Band-filling (Moss–Burstein) correction for a donor in a finite cell

WHAT IS CORRECTED

A donor that gives z electrons to the conduction band of a periodic cell repeats once per cell volume Ω. The electrons then have density z/Ω, and the Pauli principle makes them fill the band up to some height. For an isolated donor the same z electrons are spread over an unbounded volume, their density goes to zero, and all of them sit at the band minimum. The filling energy therefore belongs to the cell and has to be taken out of the formation energy.

Conventions used on this page:

• E_C is the conduction-band minimum (CBM) of the pristine host, placed on the same potential reference as the levels e_k of the donor cell.
• The label k stands for a k-point and a band. The weights w_k of the k-points sum to 1 for each band.
• The occupation f_k runs from 0 to 2 and counts both spins. Over the occupied host conduction states, Σ w_k f_k = z. Localised defect levels are left out of this sum.
• The correction is added: E_corrected = E_cell + ΔE.
• L = Ω^(1/3). E_F is measured from E_C.

The result is

(1)  ΔE = −Σ_k w_k f_k (e_k − E_C)

and, for g_v equal, isotropic, parabolic valleys of mass m*,

(2)  ΔE = −(3/5) z E_F,  E_F = (ħ²/2m*) (3π² z / (g_v Ω))^(2/3).

If the donor does not distort the host band, every occupied level lies at or above E_C, and ΔE is negative or zero. At fixed z, equation (2) scales as Ω^(−2/3), that is, as L^(−2).

ROUTE A: MOVE THE ELECTRONS, THEN SUM OVER k-SPACE

Step A1. Hold the one-electron levels fixed. A change of occupations then changes the energy by the change of Σ w_k f_k e_k.

Step A2. Take all z electrons out of their states and place them at E_C. The band energy goes from Σ w_k f_k e_k to z E_C. The change is

ΔE = z E_C − Σ w_k f_k e_k.

Writing z as Σ w_k f_k gives equation (1).

Step A3. Turn the sum into an integral. A crystal of M cells has M allowed k-points in the zone of the cell, each with weight 1/M. In the unfolded zone their density is MΩ/(2π)³. The factor M cancels:

Σ_k w_k (...) → Ω/(2π)³ ∫ d³k (...) for each valley and spin.

Folding the bands into the small zone of the cell relabels the states and leaves their number and energies unchanged.

Step A4. Count the electrons. At zero temperature each valley is filled out to a radius k_F around its minimum:

z = 2 g_v Ω/(2π)³ × (4π/3) k_F³ = g_v Ω k_F³ / (3π²).

Hence k_F = (3π² z/(g_v Ω))^(1/3), and ħ²k_F²/(2m*) is the E_F of equation (2).

Step A5. Add up the energies, with e_k − E_C = ħ²k²/(2m*):

Σ w_k f_k (e_k − E_C) = 2 g_v Ω/(2π)³ ∫₀^k_F 4πk² (ħ²k²/2m*) dk = g_v Ω ħ² k_F⁵ / (10π² m*).

Dividing by z from step A4 gives 3ħ²k_F²/(10m*) = (3/5) E_F per electron. With the minus sign of equation (1), this is equation (2).

Step A6. Include Kane nonparabolicity. Let t = ħ²k²/(2m*), where m* is now the mass at the band edge, and let the energy e above E_C obey

(3)  e (1 + αe) = t,  so  e(t) = [√(1 + 4αt) − 1] / (2α),  α > 0.

The count in step A4 involves k alone, so k_F is unchanged. We keep the symbol E_F for the parabolic value in equation (2); the highest filled level is now e(E_F). With x = k/k_F, the sum becomes

(4)  ΔE = −3z ∫₀¹ x² e(E_F x²) dx.

For t > 0, equation (3) gives e = t/(1 + αe) < t. Each electron above the minimum contributes less than in the parabolic band, so the correction shrinks in magnitude. To first order in α, e = t − αt², and equation (4) gives

(5)  ΔE ≈ −(3/5) z E_F [1 − (5/7) αE_F].

ROUTE B: DRAIN THE CELL INTO A RESERVOIR, THEN COUNT STATES IN REAL SPACE

This route uses neither a Fermi sphere nor a sum of kinetic energies.

Step B1. Connect the cell to a reservoir that accepts electrons at energy E_C. Let q be the number of conduction electrons still in the cell and μ(q) the highest filled level. With fixed levels and lowest-energy filling, removing dq electrons lowers the cell energy by μ(q) dq and raises the reservoir energy by E_C dq. Draining from q = z to q = 0 gives

(6)  ΔE = −∫₀^z [μ(q) − E_C] dq.

For a discrete set of levels, μ(q) is a staircase. It stays at e_k over a stretch of length w_k f_k, so the area under it is Σ w_k f_k (e_k − E_C), and equation (6) becomes equation (1).

Step B2. Find the number of states from the propagator. For one valley and one spin, let H = −(ħ²/2m*)∇², with energies measured from E_C. The function K(r,β) = ⟨r|exp(−βH)|0⟩ obeys the diffusion equation

∂K/∂β = (ħ²/2m*) ∇²K

and starts as a delta function at β = 0. Here β is a parameter with the dimension of inverse energy, not a temperature of the electrons. The solution is

K(r,β) = (m*/(2πħ²β))^(3/2) exp(−m*r²/(2ħ²β)).

The model band is the same at every point, so the trace of exp(−βH) per cell is Ω K(0,β). Both spins and all valleys together give

Z(β) = 2 g_v Ω (m*/(2πħ²β))^(3/2).

Step B3. Let N(ε) be the number of states per cell, spin included, below energy ε. The trace sums exp(−βε) over the states. Integrating by parts with N(0) = 0 gives

Z(β) = β ∫₀^∞ N(ε) exp(−βε) dε.

Try N = Cε^(3/2). The right side becomes C Γ(5/2) β^(−3/2), which has the required dependence on β. A continuous function is fixed by its Laplace transform, so this is the solution. With Γ(5/2) = 3√π/4, matching the factors gives

N(ε) = g_v Ω (2m*ε/ħ²)^(3/2) / (3π²).

Step B4. Set N = q and solve for the energy:

μ(q) − E_C = (ħ²/2m*) (3π² q/(g_v Ω))^(2/3) = E_F (q/z)^(2/3).

Step B5. Insert this into equation (6):

ΔE = −E_F ∫₀^z (q/z)^(2/3) dq = −(3/5) z E_F.

This is equation (2). In this route the factor 3/5 comes from the growth of the highest level as q^(2/3).

Step B6. For a Kane band, e(t) rises with t. The order in which states fill is therefore the same as in the parabolic band, and the highest level becomes μ(q) − E_C = e(E_F (q/z)^(2/3)). Substituting q = zx³ in equation (6) reproduces equation (4).

WHAT EACH ROUTE ASSUMES

Both routes assume:

• The levels stay fixed while electrons are moved, and E_C shares their potential reference.
• For equation (2), the valleys are equal, isotropic and parabolic, the donor potential does not distort them, both spins are filled equally, the temperature is zero, and the k-mesh is dense enough for sums to become integrals.
• For equation (4), the same holds with the Kane relation in place of the parabola.

Route A in particular:

• Equation (1) needs the energy to change as the sum of occupied levels. It does not need lowest-energy filling: any occupations with Σ w_k f_k = z will do, including smeared ones.
• The closed form needs the density of k-points in the unfolded zone.

Route B in particular:

• Equation (6) needs lowest-energy filling at every stage of the draining, because μ(q) has to be the energy of the next electron removed.
• The closed form needs a translation-invariant effective-mass Hamiltonian, so that the propagator at one point gives the whole trace.

If a spin-polarised run puts all z electrons into one spin channel, the factor 2 in step A4 drops out. Then k_F³ doubles and E_F grows by the factor 2^(2/3).

WORKED CASE: A MODEL Sn DONOR IN In₂O₃

A cell of 80 atoms with the composition In₂O₃ holds 32.0 In and 48.0 O. Replace one In by Sn, which brings one more valence electron. The rest is a model, and its results belong to the model:

• The extra electron is assumed to enter the conduction band, so z = 1.
• The band is assumed to have one valley at Γ, so g_v = 1, with an assumed band-edge mass of 0.2 electron masses.
• The cell is assumed cubic with an assumed edge L = 10 Å.
• The assumed Kane parameter is α = 0.4 eV⁻¹.

The electron density is 1.00 × 10²¹ cm⁻³. The filled sphere has k_F L = 3.09, which is less than π. It fits inside the zone of the cubic cell, so the electron occupies the lowest folded band.

Parabolic band:
E_F = 1.82 eV
ΔE = −1.09 eV

Kane band, equation (4):
highest filled level = 1.22 eV above E_C
ΔE = −0.801 eV

Equation (5) should not be used here. The power series of the square root in equation (3) converges for 4αt < 1, while 4αE_F = 2.92. The integral in equation (4) has to be evaluated in full.

Now double the edge and keep one Sn in the cell, which then has 640 atoms:

Parabolic band: ΔE = −0.273 eV
Kane band: ΔE = −0.245 eV

The parabolic correction falls by a factor of 4, as L^(−2) requires. The Kane correction falls by 3.26. This factor is smaller because e/t = 1/(1 + αe) is lowest where the filling is highest, so the small cell gains most from nonparabolicity. As L grows, αE_F goes to zero and the L^(−2) law returns.

L is varied on logarithmic axes, and the curves give −ΔE for the two bands, with z = 1, g_v = 1, m* = 0.2 electron masses and, for the Kane band, α = 0.4 eV⁻¹ held fixed. The parabolic correction follows a straight line, the L^(−2) law. The Kane correction lies below it, falls less steeply in small cells and approaches the line as L grows.

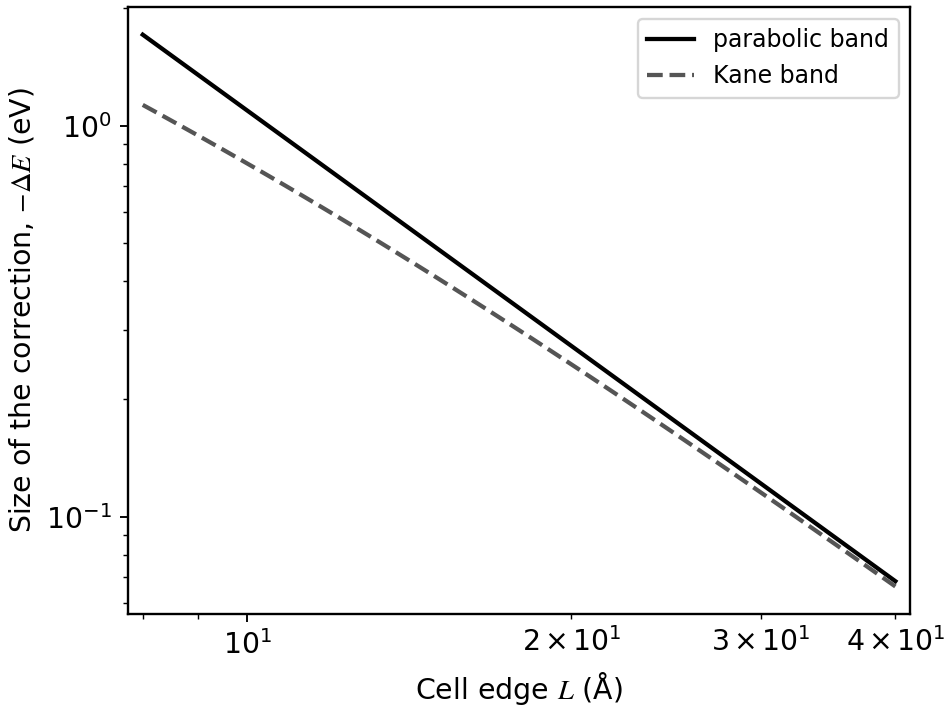

WHICH FORMULA TO USE WITH YOUR k-MESH

Use equation (1) with the levels, weights and occupations of the run being corrected. The parabolic model cell shows why:

• Γ point alone: the electron sits at E_C, and equation (1) gives ΔE = 0.
• 2×2×2 mesh shifted off Γ: the eight points have k = (±π/2L, ±π/2L, ±π/2L) and share one energy, 3π²ħ²/(8m*L²) above E_C. Each has w_k = 1/8 and f_k = 1, so ΔE = −1.41 eV.
• Dense mesh: equation (2) gives ΔE = −1.09 eV.

Applying equation (2) to the Γ-only run would subtract a filling energy that the run does not contain. On the shifted mesh it would subtract too little.